# Response of a copper cluster source to its nozzle and its heaters

## Question

Copper vapour leaves a graphite crucible through a sonic nozzle, expands into vacuum and partly condenses into clusters. The crucible has two heaters, one for the melt and one for the nozzle section above it. Does clustering rise or fall, and by how much, when one of these changes is made?

1. The nozzle diameter is doubled at fixed stagnation density and temperature.
2. The diameter is doubled at fixed throughput.
3. The nozzle section is made hotter, the melt is not.
4. Melt and nozzle section are made hotter together.
5. The isotope $^{63}$Cu is replaced by $^{65}$Cu.

**Reference state.** Both heaters stand at $T_0=$ 2600 K, and the nozzle diameter is $d=$ 1 mm. The vapour is $^{63}$Cu with atomic mass $m=$ 62.93 amu. Its stagnation density is assumed to be $n_0=$ 8 × 10¹⁷ cm$^{-3}$, taken as the saturated density of the model melt at $T_0$. The stagnation pressure is then $p_0=n_0kT_0=$ 28.7 kPa. All numerical results below belong to this model source.

**Convention.** $n_0$ and $T_0$ are stagnation values, that is, values in the vapour at rest before the nozzle. A prime marks the changed source.

## The law

**Premises**

- The vapour is a monatomic ideal gas with heat capacity ratio $5/3$.
- The expansion is steady and isentropic. Friction, background gas and the heat released by condensation are left out.
- Nozzles compared with each other have the same shape.
- Clusters form in the far field, where streamlines are straight and $T\ll T_0$. The flow is used to leading order in $T/T_0$.
- The vapour enters the far field without clusters.

**Step 1: density at a given temperature.** On an isentrope $dn/n=\tfrac32\,dT/T$, so

$$n=A\,T^{3/2},\qquad A=n_0T_0^{-3/2}.$$

Two sources with equal $A$ pass through the same pairs $(n,T)$.

**Step 2: speed.** Energy conservation along a streamline reads

$$\tfrac12mu^2+\tfrac52kT=\tfrac52kT_0 .$$

To leading order the speed is $u_\infty=\sqrt{5kT_0/m}$, here 1310 m/s.

**Step 3: position.** At constant speed on straight diverging streamlines the density falls as the inverse square of the distance $x$:

$$\frac{n}{n_0}=b\left(\frac dx\right)^2 .$$

The number $b$ depends on the nozzle shape and not on its size. With Step 1,

$$x=\sqrt b\,d\left(\frac{T_0}{T}\right)^{3/4}.$$

**Step 4: time spent at a given temperature.** From $dt=dx/u_\infty$,

$$dt=\frac34\sqrt{\frac{b\,m}{5k}}\;B\;T^{-7/4}\,(-dT),\qquad B=d\,T_0^{1/4}.$$

The factor $T_0^{1/4}$ has two sources. A hotter start moves the point of given $T$ downstream as $T_0^{3/4}$, and it raises the speed as $T_0^{1/2}$.

**Step 5: two parameters remain.** Let the kinetics be any set of rate equations for the fractions of atoms bound in clusters of each size, with rates that depend on $n$, $T$ and these fractions. Use $T$ as the clock. The density enters through $A$ and the time through $B$. For a given vapour and nozzle shape, any measure $X$ of clustering at a given final temperature is therefore a function $X(A,B)$.

**Step 6: trade-off.** On a line of constant $X$,

$$d\ln A=-q\,d\ln B,\qquad q=\frac{\partial\ln X/\partial\ln B}{\partial\ln X/\partial\ln A}.$$

If one constant $q$ describes the kinetics over the range considered, then $AB^q$ is constant on each such line. Written out, this is the Hagena similarity law:

$$\boxed{\;\Gamma=n_0\,d^{\,q}\,T_0^{\,q/4-3/2}\;}\qquad\text{equal }\Gamma\Rightarrow\text{equal clustering}.$$

## What $q$ expresses

**Growth limited by $j$-body collisions.** Let clustering be set by the number of $j$-body events per atom between two fixed temperatures, with a rate coefficient $K_j(T)$ and $j\ge2$. Then

$$C_j=\int K_j(T)\,n^{j-1}\,dt\;\propto\;A^{j-1}B,\qquad q=\frac1{j-1}.$$

Two-body control gives $q=1$, and three-body control gives $q=1/2$.

**Growth against evaporation.** Let $s$ run from 0 to 1 through the growth zone, and let the clustered fraction $y$, small compared with 1, obey

$$\frac{dy}{ds}=AB\,g-B\,w\,y,\qquad y(0)=0,$$

with constant coefficients $g$ for two-body growth and $w$ for evaporation. At the end of the zone

$$y=\frac{Ag}{w}\left(1-e^{-Bw}\right),\qquad q=\frac{z}{e^{z}-1},\quad z=Bw .$$

Since $e^z-1>z$ for $z>0$, this $q$ lies between 0 and 1. It tends to 1 for weak evaporation. It tends to 0 when growth and evaporation balance, because extra time then changes nothing. Here $q$ varies with $B$, so a constant value is a local fit.

For the source below, $q=$ 0.7 is assumed. In the growth–evaporation model it corresponds to $z=$ 0.675.

## How to read a response

Let clustering rise with $n_0$ at fixed $d$ and $T_0$. Then it rises with $\Gamma$, and the ratio

$$G=\frac{\Gamma'}{\Gamma}$$

gives sign and size. $G>1$ means more clustering. Its value is an equivalent density factor: the reference source would cluster like the changed one if its density were multiplied by $G$ at unchanged $d$ and $T_0$. $G$ is not a ratio of cluster sizes.

For small changes,

$$\delta\ln\Gamma=\delta\ln n_0+q\,\delta\ln d+\left(\frac q4-\frac32\right)\delta\ln T_0 .$$

The first task in each case is to find which of $n_0$, $d$ and $T_0$ really move.

## Change 1: wider nozzle, same vapour

**Reasoning.** $A$ stays fixed, so the gas passes through the same densities and temperatures. All distances grow with $d$ while the speed stays the same. Each atom has more time to collide at every temperature. Clustering rises.

**Calculation.** With $d'=2d$,

$$G_1=2^q .$$

The value is 1.62. The doubled nozzle acts like a density raised by this factor.

## Change 2: wider nozzle, same throughput

**Reasoning.** A wider opening passes more vapour unless the density drops. The loss of density acts at full strength, the gain in time at the power $q$. Clustering falls.

**Calculation.** The flux density $nu$ along the expansion is proportional to $\theta^{3/2}\sqrt{1-\theta}$ with $\theta=T/T_0$. Its maximum, at $\theta=3/4$, marks the sonic throat. For uniform flow across the throat the throughput is

$$\dot N=\frac{\pi d^2}{4}\,n_0\left(\frac34\right)^{3/2}\sqrt{\frac{5kT_0}{4m}},$$

which is 2.67 × 10²⁰ atoms per second in the reference state. At fixed $\dot N$ and $T_0$, doubling $d$ divides $n_0$ by 4:

$$G_2=\frac{2^q}{4}=2^{\,q-2}.$$

The value is 0.406. At fixed throughput and temperature a narrower nozzle gives more clustering, for every $q$ up to 1.

## Change 3: hotter nozzle section, same melt

The nozzle section goes to $T_0'=$ 2800 K, while the melt stays at 2600 K. Vapour between melt and nozzle is taken as at rest, so its pressure is uniform and equal to the saturation pressure of the melt.

**Reasoning.** The melt fixes $p_0$. Heating the vapour at fixed pressure thins it. Even at fixed density, a hotter start would leave the gas thinner when it has cooled to a given temperature. The longer time spent there enters with the small power $q/4$. Clustering falls.

**Calculation.** Let $r=T_0'/T_0=$ 1.077. The response has two factors:

- The temperature factor of the law at fixed $n_0$ is $r^{\,q/4-3/2}=$ 0.906.
- The density factor at fixed $p_0$ is $n_0'/n_0=1/r=$ 0.929.

Together,

$$G_3=r^{\,q/4-5/2},$$

with the value 0.842.

**Nozzle that restores clustering.** A factor $G$ is cancelled by a diameter $d'$ with $(d'/d)^qG=1$, so

$$\frac{d'}{d}=G^{-1/q}.$$

For $G_3$ this is 1.28. The hotter nozzle section needs a wider opening.

## Change 4: hotter melt and nozzle section

Both heaters go to 2800 K. The vapour stays saturated.

**Reasoning.** The temperature factor of the law still lowers clustering. But the melt now evaporates more strongly, and the saturation pressure depends exponentially on $1/T$. Two effects compete, so the sign needs a criterion.

**Criterion.** Let the heat of vaporisation per atom, $L$, be constant, and neglect the volume of the melt against that of the vapour. The Clausius–Clapeyron equation for an ideal vapour is

$$\frac{d\ln p_0}{dT_0}=\frac{L}{kT_0^2}.$$

With $n_0=p_0/kT_0$, the logarithmic response along the saturation line is

$$\frac{d\ln\Gamma}{d\ln T_0}=\frac{L}{kT_0}-\frac52+\frac q4 .$$

Clustering rises if $L/kT_0>5/2-q/4$. The model uses an assumed $L=$ 3 eV, so $L/kT_0=$ 13.4 at the start and 12.4 at the end. Both values exceed $5/2$, and the response is positive throughout the interval.

**Calculation.** Integration gives

$$G_4=r^{\,q/4-5/2}\exp\left[\frac Lk\left(\frac1{T_0}-\frac1{T_0'}\right)\right].$$

The exponential, which is the pressure ratio, equals 2.60. The total is $G_4=$ 2.19.

The same final nozzle temperature thus lowers clustering in Change 3 and raises it in Change 4. The difference is the pressure supplied by the melt.

How does clustering respond as the nozzle section is heated further, with and without the melt? The plot shows $G$ against the final nozzle temperature $T_0'$ for a start at 2600 K, with $d$, $q=$ 0.7 and $L=$ 3 eV held fixed. From the common value $G=1$, the curve for joint heating rises steadily, while the curve for the nozzle section alone falls much more gently.

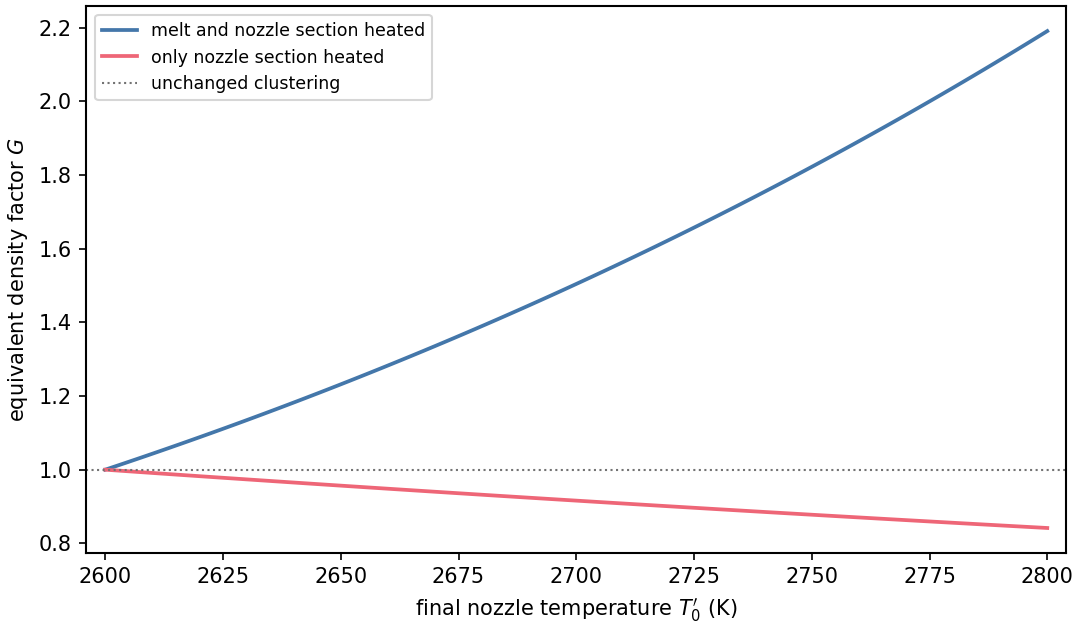

**Nozzle that restores clustering.** The required diameter ratio $G_4^{-1/q}$ is 0.326. The throughput ratio is then

$$\frac{\dot N'}{\dot N}=\frac{n_0'}{n_0}\left(\frac{d'}{d}\right)^2\sqrt r,$$

which is 0.267. The hotter source with its narrower nozzle reaches the original clustering with less vapour.

## Change 5: heavier isotope

The mass becomes 64.93 amu. $n_0$, $T_0$ and $d$ are held fixed.

**Reasoning.** Heavier atoms leave more slowly and have more time to collide. They also approach each other more slowly. For classical motion in the same interatomic potential, a change of mass stretches every time by $\sqrt m$, both in the flow and in the collisions. The sequence of events is unchanged. Clustering stays the same.

**Calculation.** Take hard-sphere collisions with an assumed cross-section $\sigma=$ 0.5 nm$^2$. The mean relative speed is $4\sqrt{kT/\pi m}$. The number of collisions per atom between $T_a$ and $T_b<T_a$ is

$$Z=\int n\,\sigma\,4\sqrt{\frac{kT}{\pi m}}\;dt
=\frac{12}{5}\,\sigma AB\sqrt{\frac{b}{5\pi}}\left(T_a^{5/4}-T_b^{5/4}\right).$$

The mass has cancelled, and the product $AB$ confirms $q=1$ for two-body control.

With an assumed shape factor $b=$ 0.15 and an assumed growth zone from $T_a=$ 800 K to $T_b=$ 400 K, the model gives $Z=$ 12.5 for both isotopes. The transit time through the zone is 0.488 µs for $^{63}$Cu and is longer by the factor 1.016 for $^{65}$Cu. The collision rate is lower by the same factor.

## Summary and dependence on $q$

The middle column uses the assumed fit. The outer columns belong to three-body and two-body control.

| Change | Formula for $G$ | $q=1/2$ | $q=$ 0.7 | $q=1$ |
|---|---|---|---|---|
| 1. $d$ doubled, $n_0$ fixed | $2^q$ | 1.41 | 1.62 | 2 |
| 2. $d$ doubled, $\dot N$ fixed | $2^{q-2}$ | 0.354 | 0.406 | 0.500 |
| 3. nozzle section hotter | $r^{q/4-5/2}$ | 0.839 | 0.842 | 0.846 |
| 4. melt and nozzle hotter | $r^{q/4-5/2}\,p_0'/p_0$ | 2.18 | 2.19 | 2.20 |
| 5. heavier isotope | $1$ | 1 | 1 | 1 |

The signs agree in all three columns. The choice of $q$ matters most where the diameter changes, since $d$ enters as $d^q$. In the two heating cases $q$ enters through $r^{q/4}$, and between $q=1/2$ and $q=1$ this changes $G$ by the factor $r^{1/8}=$ 1.009.